## From a double integral to two single integrals: the long-channel drain current

**Conventions and premises.** An n-channel transistor has a uniformly doped p-type body with acceptor density $N_A$, fully ionised. The depth $x$ is measured from the oxide interface into the silicon, and $y$ runs from source ($y=0$) to drain ($y=L$). The potential $\psi(x,y)$ is measured from the neutral body, and $E=-\partial\psi/\partial x$ is the field into the silicon. The thermal voltage is $\phi_t=k_BT/q$. Carriers obey Boltzmann statistics. The holes are in equilibrium with the body, and the electron quasi-Fermi level lies $qV$ below that of the holes, where $V$ depends on $y$ alone. Thus

$$p=N_A e^{-\psi/\phi_t},\qquad n=n_b(V)\,e^{\psi/\phi_t},\qquad n_b(V)=\frac{n_i^2}{N_A}e^{-V/\phi_t}.$$

Further premises are the gradual-channel approximation (Poisson's equation is solved along $x$ alone), a constant mobility $\mu$, no hole current, and no generation or recombination. The gate voltage gives $U=V_{GB}-V_{FB}>0$, and $C_{ox}$ is the oxide capacitance per area.

Minority carriers in the neutral body are neglected in the following sense. The space-charge layer ends at the depth $x_b$ where $\psi=0$ and $E=0$. Beyond it the body is neutral, with $p=N_A$ and no electrons. Inside the layer Poisson's equation contains the full density $n$, while the channel charge counts the electrons in excess of $n_b$.

### Problem 1. Field and surface potential

Find $E(\psi,V)$ in the space-charge layer, and show that the gate voltage fixes one surface potential $\psi_s(V)$.

**Solution.** Poisson's equation is $\partial E/\partial x=q(p-n-N_A)/\varepsilon_s$. Since $\partial E/\partial x=-E\,\partial E/\partial\psi$,

$$E\frac{\partial E}{\partial\psi}=\frac{q}{\varepsilon_s}\,(N_A+n-p).$$

Set $u=\psi/\phi_t$, $v=V/\phi_t$ and $\delta=(n_i/N_A)^2$, so that $n_b=N_A\delta e^{-v}$. Integration from $\psi=0$, where $E=0$, gives

$$E=E_0H(u,v),\qquad E_0=\sqrt{\frac{2qN_A\phi_t}{\varepsilon_s}},$$

$$H^2=u+e^{-u}-1+\delta e^{-v}(e^u-1).$$

The positive root holds because $U>0$ bends the bands downward. Near $u=0$, $H^2$ starts as $\delta e^{-v}u$, so $1/E$ is integrable there and $x_b=\int_0^{\psi_s}d\psi/E$ is finite.

The gate voltage divides between oxide and silicon. Continuity of the displacement at the interface gives

$$U=\psi_s+\frac{\varepsilon_s}{C_{ox}}E(\psi_s,V).$$

For $u>0$ the derivative $\partial H^2/\partial u=1-e^{-u}+\delta e^{u-v}$ is positive. The right-hand side therefore rises strictly from zero without bound as $\psi_s$ grows, and it meets $U$ once. Its slope is positive at the crossing, so the implicit function theorem makes $\psi_s(V)$ differentiable.

### Problem 2. The double integral

Express the drain current through the electron density and the field.

**Solution.** Drift and diffusion together give the electron current density $-q\mu n\,dV/dy$ in the direction of $y$. The current $I_D$ is counted positive when it enters the drain, which reverses the sign. With the excess charge per area

$$Q(V)=q\int_0^{x_b}(n-n_b)\,dx=\int_0^{\psi_s(V)}\frac{q(n-n_b)}{E(\psi,V)}\,d\psi,$$

the current through a channel of width $W$ is $I_D=\mu W Q\,dV/dy$. Here $Q$ is the positive magnitude of the electron charge. The current is the same at every $y$, so integration along the channel, from $V=V_{SB}$ to $V=V_{DB}$, yields the Pao-Sah double integral

$$I_D=\mu\frac WL\int_{V_{SB}}^{V_{DB}}\int_0^{\psi_s(V)}\frac{q(n-n_b)}{E(\psi,V)}\,d\psi\,dV.$$

The inner integrand vanishes at $\psi=0$: its numerator goes to zero as $\psi$ and its denominator as $\sqrt\psi$.

### Problem 3. The integrand as a derivative

Show that the inner integrand equals $-\varepsilon_s\,\partial E/\partial V$ at fixed $\psi$.

**Solution.** In $E^2=E_0^2H^2$ the voltage $V$ occurs in the electron term alone. Differentiation at fixed $\psi$ gives

$$2E\frac{\partial E}{\partial V}=-\frac{E_0^2}{\phi_t}\,\delta e^{-v}(e^u-1)=-\frac{2q}{\varepsilon_s}(n-n_b).$$

Division by $2E$ and multiplication by $-\varepsilon_s$ give

$$\frac{q(n-n_b)}{E}=-\varepsilon_s\frac{\partial E}{\partial V}.$$

The excess density appears because the field integral starts at $\psi=0$: the lower limit contributes $-n_b$. The charge convention of Problem 2 therefore matches the derivative without a remainder.

### Problem 4. The reduction

Define

$$F(V)=\int_0^{\psi_s(V)}\varepsilon_sE(\psi,V)\,d\psi.$$

Carry out the integration over $V$, with $\psi_0=\psi_s(V_{SB})$ and $\psi_L=\psi_s(V_{DB})$.

**Solution.** The upper limit of $F$ depends on $V$. Leibniz's rule gives

$$\frac{dF}{dV}=\varepsilon_sE(\psi_s,V)\frac{d\psi_s}{dV}+\int_0^{\psi_s}\varepsilon_s\frac{\partial E}{\partial V}\,d\psi.$$

By Problem 3 the last integral is $-Q(V)$. By the gate equation $\varepsilon_sE(\psi_s,V)=C_{ox}(U-\psi_s)$. Hence

$$Q(V)=C_{ox}(U-\psi_s)\frac{d\psi_s}{dV}-\frac{dF}{dV}.$$

Both terms are total derivatives. Integration from $V_{SB}$ to $V_{DB}$ gives the Pierret-Shields form

$$\boxed{I_D=\mu\frac WL\left\{C_{ox}\left[U(\psi_L-\psi_0)-\frac{\psi_L^2-\psi_0^2}{2}\right]-F(V_{DB})+F(V_{SB})\right\}}$$

Within the stated premises this equals the double integral. It needs two surface potentials and two single integrals, one pair at each end of the channel.

### Problem 5. The current as a difference of field energies

Express the braces through the electrostatic energies per area of oxide and silicon at the two channel ends.

**Solution.** The oxide carries the voltage $U-\psi_s$ apart from the constant flat-band offset. Let $w_{ox}=C_{ox}(U-\psi_s)^2/2$ be the energy stored by this voltage. Completing the square gives

$$C_{ox}\left[U(\psi_L-\psi_0)-\frac{\psi_L^2-\psi_0^2}{2}\right]=w_{ox}(0)-w_{ox}(L).$$

In the silicon $d\psi=-E\,dx$, so

$$F=\int_0^{x_b}\varepsilon_sE^2\,dx=2w_{si},$$

where $w_{si}$ is the field energy per area of the space-charge layer. The current becomes

$$I_D=\mu\frac WL\left\{w_{ox}(0)-w_{ox}(L)+2\,[w_{si}(0)-w_{si}(L)]\right\}.$$

The factor 2 on the silicon energy follows from the definition of $F$.

### Problem 6. Small-signal derivatives

Find $g_m=\partial I_D/\partial V_{GB}$ at fixed $V_{SB}$ and $V_{DB}$, and $g_d=\partial I_D/\partial V_{DB}$ at fixed $V_{GB}$ and $V_{SB}$.

**Solution.** At fixed $\psi$ and $V$ the field $E(\psi,V)$ does not contain $U$. The gate voltage therefore changes $F(V_{DB})$ through its upper limit alone:

$$\frac{\partial F(V_{DB})}{\partial U}=\varepsilon_sE(\psi_L,V_{DB})\frac{\partial\psi_L}{\partial U}=C_{ox}(U-\psi_L)\frac{\partial\psi_L}{\partial U}.$$

The bracket of the boxed formula contributes the same term with the opposite sign in the total. The terms cancel, and so do those at the source. The explicit $U$ remains:

$$g_m=\mu\frac WL\,C_{ox}(\psi_L-\psi_0).$$

For the drain, differentiation of the outer integral at its upper limit gives

$$g_d=\mu\frac WL\,Q(V_{DB}).$$

Since $Q>0$, the current rises with $V_{DB}$. Its slope falls as the excess charge at the drain end falls.

### Problem 7. A lightly doped native transistor

Apply the result to a silicon transistor with $N_A$ = 10¹⁵ cm⁻³ at 300 K, with $V_{GB}$ = 1 V and $V_{SB}$ = 0 V. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The remaining parameters are assumed: intrinsic density 10¹⁰ cm⁻³, oxide thickness 10 nm, relative oxide permittivity 3.9, flat-band voltage −0.7 V, mobility 600 cm²/(V s) and $W/L$ = 2. Find $I_D$ for three drain voltages, and check one value against the double integral.

**Solution.** The thermal voltage is 25.9 mV, and $U$ = 1.70 V. With $\tilde U=U/\phi_t$ and

$$g=\frac{\varepsilon_sE_0}{C_{ox}\phi_t}=\frac{1}{C_{ox}}\sqrt{\frac{2q\varepsilon_sN_A}{\phi_t}},$$

the surface potential in units of $\phi_t$, called $u_s$, solves

$$\tilde U-u_s=g\,H(u_s,v).$$

Here $g$ = 0.328 and $\delta$ = 1.00 × 10⁻¹⁰. The function $F$ becomes

$$F=C_{ox}\phi_t^2\,g\int_0^{u_s}H(u,v)\,du.$$

At the source end, $\psi_0$ = 0.8343 V and $F(V_{SB})$ = 0.2166 mJ/m². The drain end supplies the other pair, and the boxed formula gives the current. The last column follows from Problem 6.

| $V_{DB}$ (V) | $\psi_L$ (V) | $F(V_{DB})$ (mJ/m²) | $I_D$ (mA) | $g_m$ (mA/V) |
|---|---|---|---|---|
| 0.5 | 1.295 | 0.2216 | 0.1206 | 0.191 |
| 1 | 1.631 | 0.2476 | 0.1505 | 0.330 |
| 2 | 1.633 | 0.2479 | 0.1506 | 0.331 |

From the second to the third drain voltage the current rises by 0.016 %.

For the check, take the surface potential as the outer variable of the double integral. At fixed $\psi$ the field falls as $V$ rises, so the gate equation requires a larger $\psi_s$, and the change of variable is one-to-one. Solving the gate equation for $v$ gives

$$v(u_s)=\ln\frac{\delta(e^{u_s}-1)}{K(u_s)},\qquad K(u_s)=\left(\frac{\tilde U-u_s}{g}\right)^2-u_s-e^{-u_s}+1.$$

Its derivative is

$$\frac{dv}{du_s}=\frac{e^{u_s}}{e^{u_s}-1}-\frac{K'(u_s)}{K(u_s)}.$$

With $B(u_s)=\delta e^{-v}=K(u_s)/(e^{u_s}-1)$ the double integral reads

$$I_D=\mu\frac WL\frac{qN_A\phi_t^2}{E_0}\int_{\psi_0/\phi_t}^{\psi_L/\phi_t}\frac{dv}{du_s}\int_0^{u_s}\frac{B(u_s)(e^u-1)}{\sqrt{u+e^{-u}-1+B(u_s)(e^u-1)}}\,du\,du_s.$$

At $V_{DB}$ = 0.5 V its direct evaluation gives 0.1206 mA, while the two single integrals give 0.1206 mA. These currents belong to the model with the assumed parameters.

The plot below shows the drain current from the boxed formula against $V_{DB}$ for three gate voltages, with $V_{SB}$ = 0 V and the other parameters of this problem held fixed. Each curve rises from zero and then flattens into saturation. A higher gate voltage raises the saturated current and moves the onset of saturation to a higher drain voltage.

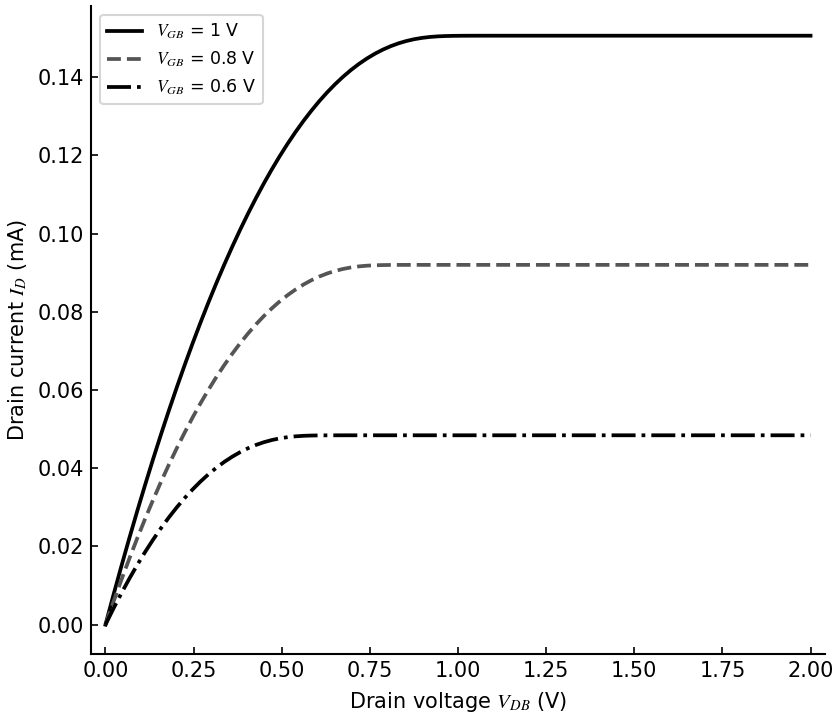

